Intensity-independent loss and the first sidebands of a Kerr comb

A ring has modes at ω0 + D1 m + D2 m²/2, with D2 > 0, and loaded full linewidth κ, all in angular frequency. At minimum threshold power the first sidebands appear at m0 = √(κ/D2). For m0 well above 1, the comb starts at a multiple of the free spectral range. This result assumes that loss does not depend on intensity.

At a pump wavelength λ = 2.6 µm, two photons carry 0.954 eV and three carry 1.43 eV. Silicon's gap, 1.12 eV at 300 K (compiled value, Wing 2021), lies between them. We therefore drop the assumption by adding three-photon absorption, dI/dz = −β3 I³, for intensity I.

Where the assumption enters

Take one mode family with group index ng, an instantaneous Kerr index n2 > 0, and intensity uniform over the mode area. The model omits free carriers and heating, and treats m as continuous. With time τ = κt/2 and angle θ in the frame rotating at D1, the Lugiato–Lefever equation with the added loss reads

∂ψ/∂τ = −(1 + iζ)ψ + i|ψ|²ψ + i(D2/κ)∂²ψ/∂θ² + f − σ|ψ|⁴ψ.

Here ζ = 2(ω0 − ωp)/κ for pump frequency ωp, |f|² is proportional to pump power, and |ψ|² = I/I0. At I0 the Kerr shift ω0 n2 I/ng equals κ/2, so I0 = ng/(2Q n2), with Q = ω0/κ and ω0 ≈ 2πc/λ. Dividing the added field decay rate cβ3 I²/(2ng) by κ/2 gives σ|ψ|⁴, where

σ = β3 ng λ/(8πQ n2²).

The assumption is σ = 0.

The correction

A uniform state ψ = √ρ requires

|f|² = ρ[(1 + σρ²)² + (ζ − ρ)²].

Add small sidebands a exp(imθ) + b* exp(−imθ) and linearise, with mismatch Δ = ζ + (D2/κ)m² − 2ρ:

da/dτ = −(1 + 3σρ² + iΔ)a + (iρ − 2σρ²)b,
db/dτ = −(1 + 3σρ² − iΔ)b − (iρ + 2σρ²)a.

The leading eigenvalue is

g = −(1 + 3σρ²) + √(ρ² + 4σ²ρ⁴ − Δ²).

Growth is fastest at Δ = 0, where g = 0 gives 5σ²ρ⁴ − (1 − 6σ)ρ² + 1 = 0. The lower root is the threshold ρt:

ρt² = 2/[1 − 6σ + √(1 − 12σ + 16σ²)].

Pump power is least at ζ = ρ = ρt. Then Δ = 0 gives (D2/κ)m² = ρt, so

m = m0 √ρt = m0[1 + 3σ/2 + O(σ²)].

The threshold power is multiplied by ρt(1 + σρt²)² = 1 + 5σ + O(σ²). Setting σ = 0 recovers m0. Absorption raises the threshold intensity and with it the Kerr shift, which dispersion then balances farther from the pump.

A positive root requires σ ≤ (3 − √5)/8 = 0.0955. Above this value no sideband grows from the uniform state at any power.

Size in a model silicon ring

Assume Q = 100000, ng = 4, n2 = 5 × 10⁻¹⁸ m²/W, β3 = 2 × 10⁻²⁶ m³/W² and D2/2π = 2 MHz. Then κ/2π = 1.15 GHz and σ = 0.00331.

The first sideband number moves from 24.01 to 24.13. The first-order correction is 0.497%, against 0.504% from the full root, and the threshold power rises by 1.7%. In this model the sidebands shift by less than one mode spacing. Since σ scales as 1/Q, the same material parameters give no sideband threshold for Q below 3500.

The full root for m/m0, plotted against σ at minimum threshold power, bends upward from the first-order line and ends at σ = 0.0955, where the threshold disappears. There it reaches 1.47, while the first-order form gives only 1.14. The model ring, at σ = 0.00331, lies where the two nearly coincide.

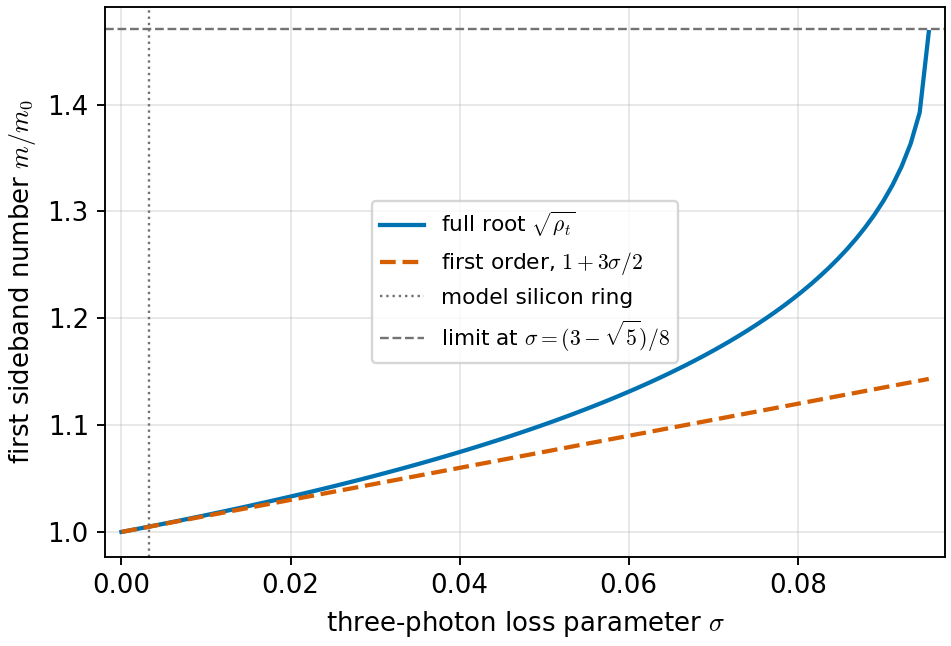

